# When neighbouring sites share their noise

Dear colleague,

Your overlay residual map has 60 sites and is fitted with 15 Zernike terms. The noise correction to its area variance rests on the assumption that measurement errors at different sites are uncorrelated. If neighbouring errors are positively correlated on the site plan below, the usual correction is too small, and the fit residuals make it smaller still. Both effects follow from one matrix identity, which also supplies a repair.

## Where the assumption enters

Take one overlay component, on a wafer of radius 1. The Zernike terms $Z_j$ are orthonormal under the area average,

$$\frac1\pi\int Z_iZ_j\,r\,dr\,d\theta=\delta_{ij},$$

with $Z_0=1$ the piston. I assume that the true map is $\sum_j c_jZ_j$ with the 15 terms up to radial order 4. Its area variance is then $V=\sum_{j\ge1}c_j^2$.

The readings are $y=Xc+\varepsilon$, where $X$ holds the terms at the sites and has full column rank. The errors have mean zero and covariance $\Sigma$. Write $M=(X^TX)^{-1}$. Least squares gives $\hat c=c+MX^T\varepsilon$, so that

$$E\Big[\sum_{j\ge1}\hat c_j^{\,2}\Big]=V+\sum_{j\ge1}\big(MX^T\Sigma XM\big)_{jj}.$$

Independence has not been used so far. It enters when $\Sigma=\sigma_e^2I$ is inserted: the product collapses to $\sigma_e^2M$, and the bias becomes

$$B_0=\sigma_e^2\,T,\qquad T=\sum_{j\ge1}M_{jj}.$$

If the sites also satisfy $X^TX\approx nI$, then $B_0\approx(p-1)\sigma_e^2/n$, here $14\sigma_e^2/60$.

## Dropping it

Let the sites form five rings of 12 equally spaced sites, at $r^2=(2k-1)/10$ for $k=1,\dots,5$. Each ring lies at the middle, in area, of one of five equal-area zones.

Give errors at adjacent sites of the same ring the correlation $\rho$, and leave all other pairs uncorrelated:

$$\Sigma=\sigma_e^2(I+\rho A).$$

Here $A$ has a 1 for each adjacent pair and 0 elsewhere. The eigenvalues of $I+\rho A$ are $1+2\rho\cos(k\pi/6)$ with integer $k$, so this is a valid covariance for $|\rho|\le1/2$.

Applying $A$ to a column of $X$ adds the values at the two neighbours, which lie at angles $\theta\pm\pi/6$. For a term of azimuthal order $m$,

$$\cos m(\theta+\tfrac{\pi}{6})+\cos m(\theta-\tfrac{\pi}{6})=2\cos\tfrac{m\pi}{6}\,\cos m\theta,$$

and the sine terms obey the same rule. The radial factor is constant on a ring. Hence

$$AX=X\Lambda,\qquad \Lambda=\mathrm{diag}(\lambda_j),\quad \lambda_j=2\cos\frac{m_j\pi}{6}.$$

The covariance of $\hat c$ is therefore $\sigma_e^2(I+\rho\Lambda)M$, and the bias is

$$B=\sigma_e^2\sum_{j\ge1}M_{jj}+\rho\,\sigma_e^2\sum_{j\ge1}\lambda_jM_{jj}.$$

The second sum is the first correction. In this noise model it is also the last, because $\Sigma$ is linear in $\rho$.

The non-piston terms number 2, 4, 4, 2 and 2 for $m=0,1,2,3,4$. With $M\approx I/n$ the correction becomes

$$\Delta B\approx\frac{(6+4\sqrt3)\,\rho\,\sigma_e^2}{n},$$

a fraction $(6+4\sqrt3)\rho/14$ of the independent-noise bias.

## Its size in the model

I assume a noise standard deviation of 0.5 nm and a neighbour correlation of 0.2. These are model parameters, so the results below belong to the model. The full matrix $M$ of the ring plan gives the following contributions to the bias.

| Order $m$ | Non-piston terms | $\lambda$ | Independent noise (nm²) | Correlated noise (nm²) |
|---|---:|---:|---:|---:|
| 0 | 2 | $2$ | 0.00951 | 0.0133 |
| 1 | 4 | $\sqrt3$ | 0.0169 | 0.0227 |
| 2 | 4 | $1$ | 0.0175 | 0.0210 |
| 3 | 2 | $0$ | 0.00850 | 0.00850 |
| 4 | 2 | $-1$ | 0.00862 | 0.00689 |
| Sum | 14 | | 0.0610 | 0.0724 |

The correction is 0.0114 nm², or 18.7 percent of the independent-noise bias. The near-uniform formula puts it at 0.0108 nm², or 18.5 percent of its own leading term.

The signs have a direct reading. Positive correlation between neighbours makes the noise vary more smoothly around a ring, so it feeds orders 0, 1 and 2. Order 3 is untouched, and order 4 receives less.

## The residuals add to the shortfall

Suppose you estimate $\sigma_e^2$ by the residual mean square $s^2=e^Te/45$, where $e=(I-H)\varepsilon$ and $H=XMX^T$. Since $\mathrm{tr}\,A=0$ and $\mathrm{tr}(HA)=\mathrm{tr}\,\Lambda$,

$$E[s^2]=\sigma_e^2\Big(1-\frac{\tau\rho}{45}\Big),\qquad \tau=\mathrm{tr}\,\Lambda=8+4\sqrt3.$$

The fit has absorbed more than its share of the correlated noise, and the residuals keep less. Subtracting $s^2T$ from the sum of squares therefore leaves an expected excess

$$\rho\,\sigma_e^2\Big(\sum_{j\ge1}\lambda_jM_{jj}+\frac{\tau T}{45}\Big).$$

With the assumed parameters this is 0.0155 nm², or 25.4 percent of $B_0$.

The plot below shows the noise bias $B$, its independent-noise value $B_0$ and the expected subtraction $E[s^2]T$ against $\rho$, with $\sigma_e$ fixed at 0.5 nm. All three agree at $\rho=0$. As $\rho$ grows, the bias rises above $B_0$ while the subtraction falls below it, so the excess left in the area variance widens from both sides.

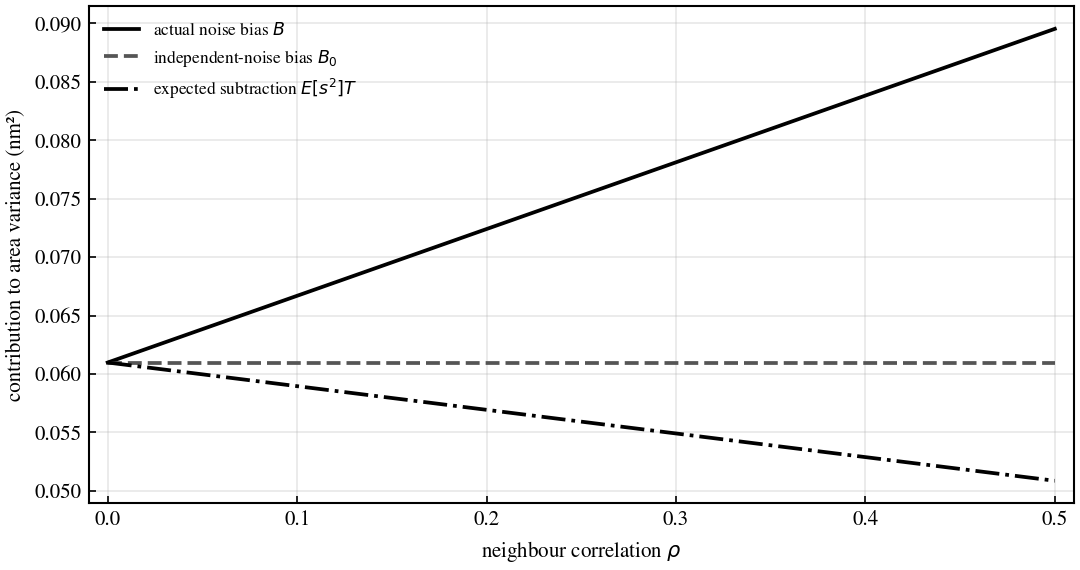

## A correction that needs no prior value of $\rho$

The same residuals contain the missing information. Form two sums from them:

$$Q_0=e^Te,\qquad Q_1=e^TAe.$$

$Q_1$ is twice the sum of products of adjacent residuals, each pair counted once.

The matrix $X^TAX=X^TX\Lambda$ is symmetric, so $X^TX$ commutes with $\Lambda$, and $H$ commutes with $A$. With $\mathrm{tr}\,A^2=120$ and $\mathrm{tr}\,\Lambda^2=30$, and with $b=\rho\sigma_e^2$,

$$E[Q_0]=45\,\sigma_e^2-\tau b,\qquad E[Q_1]=-\tau\sigma_e^2+90\,b.$$

Note the term $-\tau\sigma_e^2$: independent noise gives a negative expected $Q_1$, so a raw neighbour product of residuals does not estimate $b$ without bias. Solving the pair of equations gives the unbiased estimates

$$\hat v=\frac{90Q_0+\tau Q_1}{45\cdot90-\tau^2},\qquad
\hat b=\frac{\tau Q_0+45Q_1}{45\cdot90-\tau^2}$$

of $\sigma_e^2$ and $b$. The corrected area variance is

$$\hat V=\sum_{j\ge1}\hat c_j^{\,2}-\sum_{j\ge1}M_{jj}\,(\hat v+\lambda_j\hat b).$$

Its expectation is $V$ under the stated premises: a map within the 15 terms, the ring plan, and equal-variance errors correlated between adjacent sites of a ring and between no others. You can compute $\hat V$ from the 60 readings you already have.